## Edge cooling of a bowed wafer on a hot susceptor

### Statement and conventions

A circular wafer of radius $R$ and thickness $t$ lies above a flat susceptor of uniform temperature $T_s$. The coordinate $z$ points upward from the wafer's mid-plane, and $r^2=x^2+y^2$. The upper face loses a prescribed heat flux $q>0$, the same at every radius, and the edge loses no heat. The wafer has thermal conductivity $K$ and isotropic linear expansivity $\alpha$; the gas in the gap has conductivity $K_g$. All three are constants. The wafer's centre is held at a height $g_0$ above the susceptor, and no load or clamp bends the wafer.

Upward deflection $w(r)$ is measured from the centre, so the gap is $g(r)=g_0+w(r)$. Curvature is positive when the edge lies above the centre. With

$$\beta=\frac{\alpha q}{K},$$

the edge lift $\delta$ and the cooling $\Delta T$ of the edge relative to the centre are

$$\delta=\frac{\alpha q}{K}\,\frac{R^2}{2},\qquad \Delta T=\frac{\alpha q^2R^2}{2KK_g}.$$

Both hold to first order in $\alpha$, and the second holds when radial heat conduction is left out. The bow is therefore calculated from the temperature field of the flat wafer.

### Derivation A: stress-free displacement and heat flow in columns

**Bow.** In the flat wafer the flux is vertical, and Fourier's law gives $dT/dz=-q/K$. Relative to the mid-plane temperature,

$$\theta(z)=-\frac{qz}{K},\qquad \alpha\theta=-\beta z .$$

Consider the displacement field

$$u_x=-\beta xz,\qquad u_y=-\beta yz,\qquad u_z=\frac{\beta}{2}\left(x^2+y^2-z^2\right).$$

Its normal strains are

$$\frac{\partial u_x}{\partial x}=\frac{\partial u_y}{\partial y}=\frac{\partial u_z}{\partial z}=-\beta z=\alpha\theta .$$

Its shear strains vanish:

$$\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=-\beta x+\beta x=0,\qquad
\frac{\partial u_y}{\partial z}+\frac{\partial u_z}{\partial y}=-\beta y+\beta y=0,\qquad
\frac{\partial u_x}{\partial y}+\frac{\partial u_y}{\partial x}=0 .$$

The total strain thus equals the free thermal strain at every point. The elastic strain is zero, and so is the stress. Equilibrium and the traction-free conditions on all faces are satisfied. For a positive definite elastic energy, Kirchhoff's uniqueness theorem makes this solution unique up to a rigid motion, of which the fixed, level centre leaves only a rotation about the $z$ axis, which does not change $w$.

At any fixed $z$, the height relative to the centre is

$$w(r)=u_z(r,z)-u_z(0,z)=\frac{\beta r^2}{2}.$$

Setting $r=R$ gives $\delta=\beta R^2/2$ with $\beta=\alpha q/K$. The thickness has dropped out because the bow depends on the temperature gradient, which $q$ and $K$ fix. The sign follows from the hotter lower face, which expands more than the upper face and raises the edge.

**Cooling.** Let each vertical column of wafer and gas carry the flux $q$ without exchanging heat with its neighbours. Integrating Fourier's law across the gap gives the temperature $T_b$ of the wafer's lower face:

$$T_s-T_b(r)=\int_0^{g(r)}\frac{q}{K_g}\,ds=\frac{q}{K_g}\left(g_0+\frac{\beta r^2}{2}\right).$$

Subtraction of the edge value from the centre value removes $T_s$ and $g_0$:

$$T_b(0)-T_b(R)=\frac{q\beta R^2}{2K_g}=\frac{\alpha q^2R^2}{2KK_g}.$$

The drop $qt/K$ through the wafer is the same in every column, so the upper face has the same centre-to-edge difference.

### Derivation B: two minimum principles

**Bow from elastic energy.** Treat the wafer as a thin isotropic plate with Young's modulus $E$ and Poisson ratio $\nu$, where $0\le\nu<1/2$. Let $\kappa_x$, $\kappa_y$ and $\kappa_{xy}$ be the second derivatives of $w$. With an unstretched mid-plane, the total in-plane normal strains are $-z\kappa_x$ and $-z\kappa_y$. Subtracting the thermal strain $-\beta z$ leaves the elastic strains

$$e_x=-z(\kappa_x-\beta),\qquad e_y=-z(\kappa_y-\beta),\qquad \gamma_{xy}=-2z\kappa_{xy}.$$

The plane-stress energy per unit area is

$$U=\frac{E}{2(1-\nu^2)}\int_{-t/2}^{t/2}\left[e_x^2+e_y^2+2\nu e_xe_y+\frac{1-\nu}{2}\gamma_{xy}^2\right]dz .$$

Since $\int_{-t/2}^{t/2}z^2dz=\frac23\left(\frac t2\right)^3$,

$$U=\frac{E}{3(1-\nu^2)}\left(\frac t2\right)^3\left[(\kappa_x-\beta)^2+(\kappa_y-\beta)^2+2\nu(\kappa_x-\beta)(\kappa_y-\beta)+2(1-\nu)\kappa_{xy}^2\right].$$

The bracket is a positive definite quadratic form. Its minimum, zero, lies at $\kappa_x=\kappa_y=\beta$ and $\kappa_{xy}=0$. A mid-plane stretch would add a non-negative energy, with no cross term because $\int z\,dz=0$ over the thickness. Two integrations with a level centre give $w=\beta r^2/2$. The thickness multiplies the energy but does not move its minimum.

**Cooling from a thermal functional.** Steady conduction in the wafer, with an edge that loses no heat, minimises

$$J[T]=\int_{\text{wafer}}\frac K2|\nabla T|^2dV+\int_{\text{lower}}\frac{K_g(T_s-T)^2}{2g}\,dA+\int_{\text{upper}}qT\,dA .$$

Its variation yields $\nabla^2T=0$ inside the wafer, $-K\,\partial T/\partial z=q$ at the upper face, $-K\,\partial T/\partial z=K_g(T_s-T)/g$ at the lower face, and $\partial T/\partial r=0$ at the edge.

For a thin wafer, restrict the minimisation to fields with the same radial variation at every depth:

$$T(r,z)=T_b(r)-\frac qK\left(z+\frac t2\right),\qquad T_b(r)=T_s-\frac{qg_0}{K_g}-u(r).$$

Here $u$ is the cooling relative to a flat wafer. Up to a constant, the functional becomes

$$J=\int\left[\frac{Kt}{2}\left(\frac{du}{dr}\right)^2+\frac{K_g}{2g}\left(\frac{qg_0}{K_g}+u\right)^2-qu\right]dA .$$

Its stationarity condition is

$$-Kt\,\nabla_r^2u+\frac{K_g}{g_0+w}\left(\frac{qg_0}{K_g}+u\right)-q=0,\qquad
\nabla_r^2=\frac{d^2}{dr^2}+\frac1r\frac{d}{dr}.$$

Both $w$ and $u$ are of first order in $\alpha$. To that order the middle term is $q+K_gu/g_0-qw/g_0$. Hence

$$u-\ell^2\nabla_r^2u=\frac{qw}{K_g}=\frac{q\beta r^2}{2K_g},\qquad \ell^2=\frac{Ktg_0}{K_g}.$$

The solution that is regular at the centre and has $du/dr=0$ at $R$ is

$$u(r)=\frac{q\beta}{2K_g}\left[r^2+4\ell^2-2R\ell\,\frac{I_0(r/\ell)}{I_1(R/\ell)}\right],$$

where $I_0$ and $I_1$ are modified Bessel functions. The first two terms reproduce the source, since $\nabla_r^2r^2=4$. The last term solves the homogeneous equation and cancels the slope $2R$ at the edge. With $X=R/\ell$ and $I_0(0)=1$,

$$u(R)-u(0)=\frac{\alpha q^2R^2}{2KK_g}\,\Phi(X),\qquad
\Phi(X)=1-\frac{2}{X}\,\frac{I_0(X)-1}{I_1(X)}.$$

Now let $t\to0$ at fixed $K$, after the expansion in $\alpha$. Then $\ell\to0$ and $X\to\infty$. Since $I_0/I_1\to1$ and $I_1\to\infty$, $\Phi\to1$, which gives the stated $\Delta T$. At finite $X$, $I_0(X)>1$ makes $\Phi<1$: radial conduction reduces the cooling and brings the thickness back into it through $\ell$.

### What each route assumes

Both routes take a prescribed uniform loss $q$ from the upper face, no heat loss through the edge, constant material parameters, an isothermal flat susceptor, and heat transfer across the gap by gas conduction alone. Both use strains linear in the displacement gradients, small slopes, a fixed centre height and no mechanical load. Neither feeds the radial cooling back into the bow.

| Step | Derivation A | Derivation B |
|---|---|---|
| Elasticity | Homogeneous solid with positive definite energy; no elastic isotropy or thinness needed | Thin, elastically isotropic plate |
| Radial conduction | Set to zero from the start | Included, then removed by the limit $\ell/R\to0$ |
| Gap change | No expansion in $w/g_0$ in the heat balance | First order in $w/g_0$ |

### Values for a model wafer

Take a model semiconductor wafer of diameter 150 mm with its centre at 1000 °C, above a gap filled with a model inert gas. The assumed parameters are $\alpha$ = 4 × 10⁻⁶ K$^{-1}$, $K$ = 30 W/(m K), $K_g$ = 0.08 W/(m K), $q$ = 50 kW/m², $t$ = 0.7 mm and $g_0$ = 200 µm.

| Quantity | Value |
|---|---|
| Radius of curvature $1/\beta$ | 150 m |
| Edge slope $\beta R$ | 5.00 × 10⁻⁴ |
| Edge lift $\delta$ | 18.8 µm |
| Relative gap change $\delta/g_0$ | 0.0938 |
| Edge cooling $\Delta T$ without radial conduction | 11.7 K |
| Edge temperature without radial conduction | 988.3 °C |
| Length $\ell$ | 7.25 mm |
| Factor $\Phi(R/\ell)$ | 0.797 |
| Edge cooling $\Phi\,\Delta T$ with radial conduction | 9.34 K |

These values belong to the model. At fixed material parameters and radius, doubling $q$ doubles the lift and quadruples $\Delta T$, because the flux enters once through the bow and once through the temperature drop across the gap.

The limit $t\to0$ at the end of Derivation B is illustrated by plotting the edge cooling against the wafer thickness, with the diameter, $\alpha$, $K$, $K_g$, $q$ and $g_0$ held at the model values above. As the wafer becomes thinner, the cooling with radial conduction rises towards the thickness-independent $\Delta T$ = 11.7 K. The rise is steepest near $t=0$, so at the model thickness of 0.7 mm the cooling is still only 9.34 K.

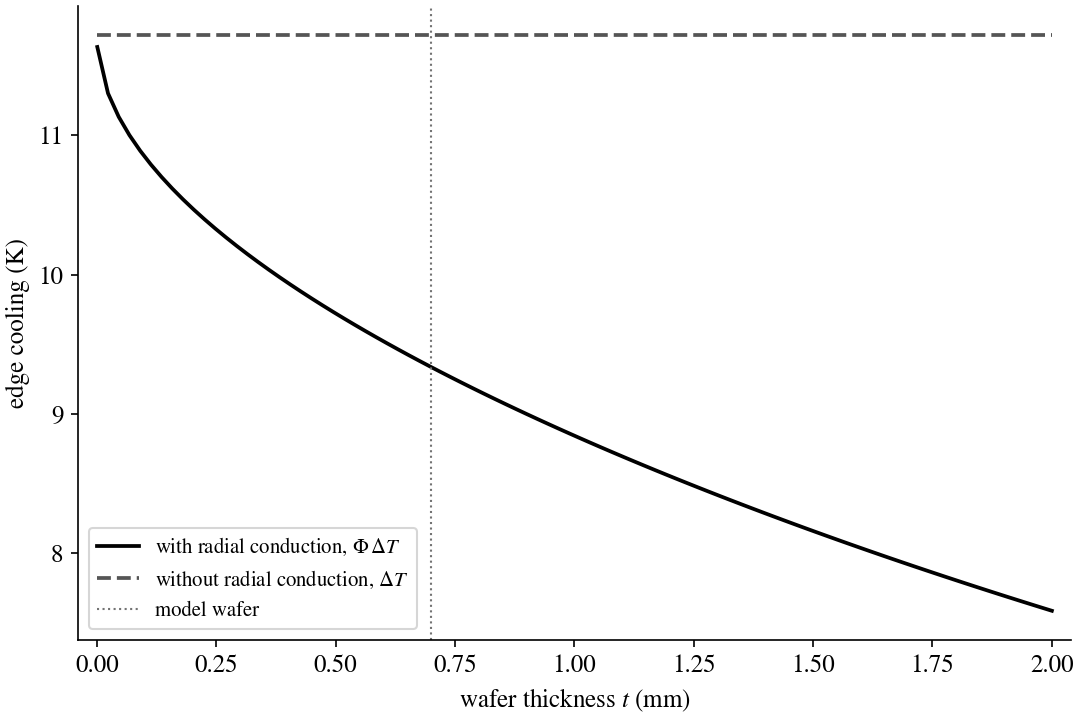

